**Problem.** Electrons in GaAs strike a flat, abrupt interface with AlGaAs. In an effective-mass model with one parabolic valley per material, the masses are $m_w=0.067\,m_e$ and $m_b=0.092\,m_e$ ($\rho=m_w/m_b=0.728$), and the band edge steps up by $V_0=0.25$ eV. Use the data sheet to explain why one of the three beams has an angle of zero reflection, and find the direction of the transmitted wave there.

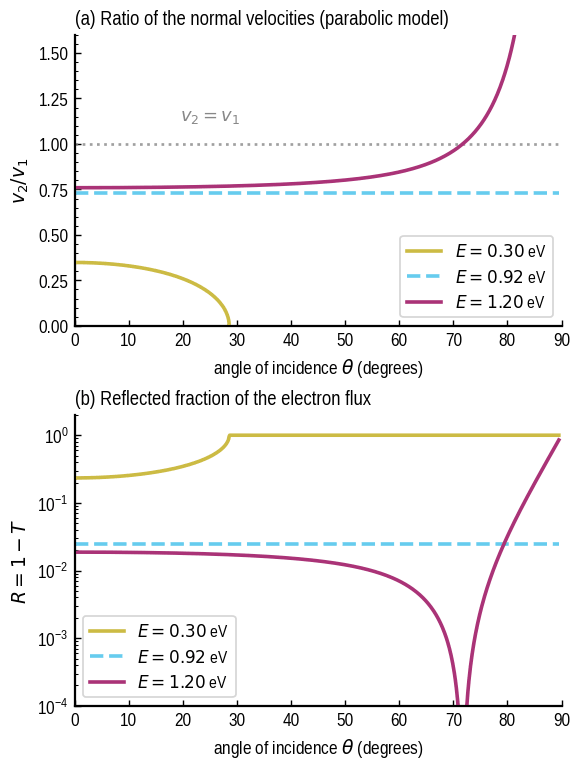

**Solution.**

*1. Locate the zero.* Continuity of the envelope $\varphi$ and of $\varphi'/m$ gives the reflection amplitude

$$r=\frac{v_1-v_2}{v_1+v_2},\qquad R=r^2,$$

where $v_1$ and $v_2$ are the normal velocities in GaAs and AlGaAs. The magenta dip in panel (b) leaves the frame at $R=10^{-4}$, which by itself proves only that reflection is small. Panel (a) settles the matter: the magenta curve crosses the dotted line. Read the angle of that crossing and call it $\theta_0$.

*2. Explain the crossing.* All three curves in (a) start below 1. Their fate depends on the normal energy left in AlGaAs as incidence approaches grazing. Parallel momentum is conserved, so parallel motion that costs $E$ in GaAs costs only $\rho E$ in the heavier material. The remainder is

$$E-V_0-\rho E=(1-\rho)E-V_0 .$$

- At 1.20 eV it is $+0.08$ eV. Thus $v_2$ stays finite while $v_1\to0$, and the ratio must pass through 1.
- At 0.92 eV it is zero to the precision of the inputs. Both velocities vanish together, and their ratio stays fixed.
- At 0.30 eV it is negative. $v_2$ vanishes first, where the yellow curve meets the axis, and total reflection follows.

*3. Find the transmitted direction.* Equal normal velocities require normal wavenumbers in the ratio $k_2/k_1=m_b/m_w$. With the parallel wavenumber unchanged,

$$\tan\theta_2=\rho\tan\theta_0 .$$

Your reading should give $\theta_2\approx66^\circ$. Refraction supplies a check that doesn't assume matched velocities:

$$\sin\theta_2=\sqrt{\frac{\rho E}{E-V_0}}\,\sin\theta_0=0.959\sin\theta_0,$$

again about $66^\circ$. The wave that isn't reflected is therefore bent, towards the normal. The dashed beam does the reverse: its constant ratio $v_2/v_1=\rho$ means $k_2=k_1$, so it goes straight on, yet (b) shows that it reflects at every angle drawn.

*4. Test the stability of the zero.* At the crossing, the real amplitude $r$ changes sign. A small change in $V_0$ or in either mass shifts the crossing but can't remove it, provided the interface remains abrupt and $r$ real.

**Result.** Reflection vanishes because the normal velocities match, even though the wavevectors don't. This is a result of the parabolic model: near 1 eV, nonparabolicity and other valleys make these energies and angles unreliable for real GaAs.